# Why a reflecting contact preserves the mean delay

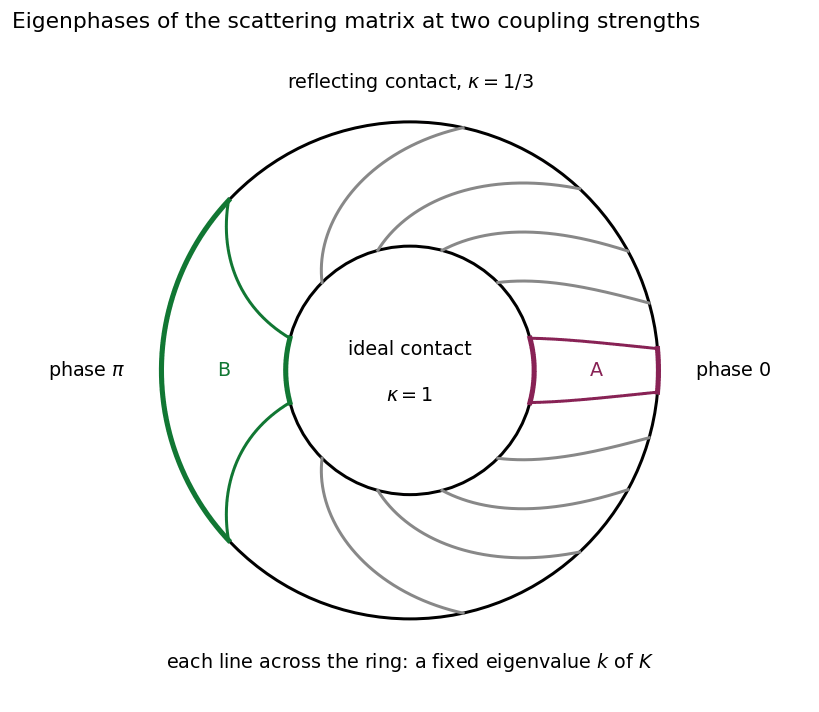

Consider a chaotic cavity with $N$ open channels, described by a random Hamiltonian with many internal states. Its scattering matrix is

$$S_\kappa=\frac{1-i\kappa K}{1+i\kappa K},$$

where the Hermitian matrix $K(E)$ describes the interior as seen from the contacts. The number $\kappa$, the same for all channels and independent of energy, sets the coupling. At $\kappa=1$ the contact is ideal; at $\kappa=1/3$ it transmits with probability $4\kappa/(1+\kappa)^2=3/4$. The mean total delay is nevertheless the same in both cases, to leading order in the number of internal states. The reason is geometric.

Let $\theta$ be an eigenphase of $S_1$ and $\theta_\kappa$ the eigenphase of $S_\kappa$ that belongs to the same eigenvalue $k$ of $K$. The two are related by

$$\tan\frac{\theta_\kappa}{2}=\kappa\tan\frac{\theta}{2}.$$

The lines across the ring follow this map as $\kappa$ falls from 1 on the inner circle to $1/3$ on the outer one. They start at equal angular intervals, so they cut the inner circle into twelve arcs of $30^\circ$. At an ideal contact each eigenphase is uniformly distributed, and every arc is equally probable.

The total delay is the rate at which the eigenphases advance with energy, $\hbar\sum_j d\theta_j/dE$. Changing the contact multiplies each term by the local stretch of the map,

$$J=\frac{d\theta_\kappa}{d\theta}=\frac{\kappa(1+k^2)}{1+\kappa^2k^2}.$$

This factor can be measured on the drawing. In sector A the outer arc is about two thirds as long as the inner one. Since its radius is twice as large, the angle has shrunk to about one third, which is the limit $J=\kappa$ at phase 0: prompt reflection. The same measurement in sector B gives the stretch for trapped waves, close to the opposite limit $J=1/\kappa$ at phase $\pi$.

Now go once around the ring. The lines never cross, and the twelve sectors fill the outer circle exactly once, as they fill the inner one. Whatever angle is lost on the right must be gained on the left. Hence

$$\langle J\rangle=\int_0^{2\pi}\frac{d\theta}{2\pi}\,\frac{d\theta_\kappa}{d\theta}=\frac{1}{2\pi}\oint d\theta_\kappa=1 .$$

The value 1 is a winding number. It does not depend on how unevenly the lines are spread, and it holds for every $\kappa>0$.

One more ingredient turns this into a statement about delays. With an ideal contact and many internal states, the delays are statistically independent of the scattering matrix. An eigenphase therefore advances at the same mean rate, $\tau_H/(N\hbar)$, wherever it lies on the inner circle; here $\tau_H$ is the Heisenberg time, $2\pi\hbar$ divided by the mean level spacing. The average of the product of stretch and rate then factorizes, and the mean total delay remains $\tau_H$. If the phases advanced faster on one side of the inner circle than on the other, the winding number would still be 1, but the mean delay could change.

The same independence gives the outer arcs a direct meaning. The fraction of the outer circle that a sector occupies is its share of the mean total delay, while its fraction of the inner circle is its probability. Take B together with its two neighbours, a quarter of all eigenphases. Follow the grey lines that bound this group to the outer circle and note on which side of the vertical diameter they end. That side decides whether this quarter supplies more or less than half of the mean delay.

Winding protects only the first moment. For the second, change the integration variable to the outer phase, where $J=\kappa\cos^2(\theta_\kappa/2)+\kappa^{-1}\sin^2(\theta_\kappa/2)$:

$$\langle J^2\rangle=\oint\frac{d\theta_\kappa}{2\pi}\,J=\frac12\left(\kappa+\frac1\kappa\right).$$

This is $5/3$ at $\kappa=1/3$ and grows without bound as the contact closes. The unequal outer arcs thus represent a real change in the statistics: many short delays and fewer long ones, balanced so that their mean stays fixed.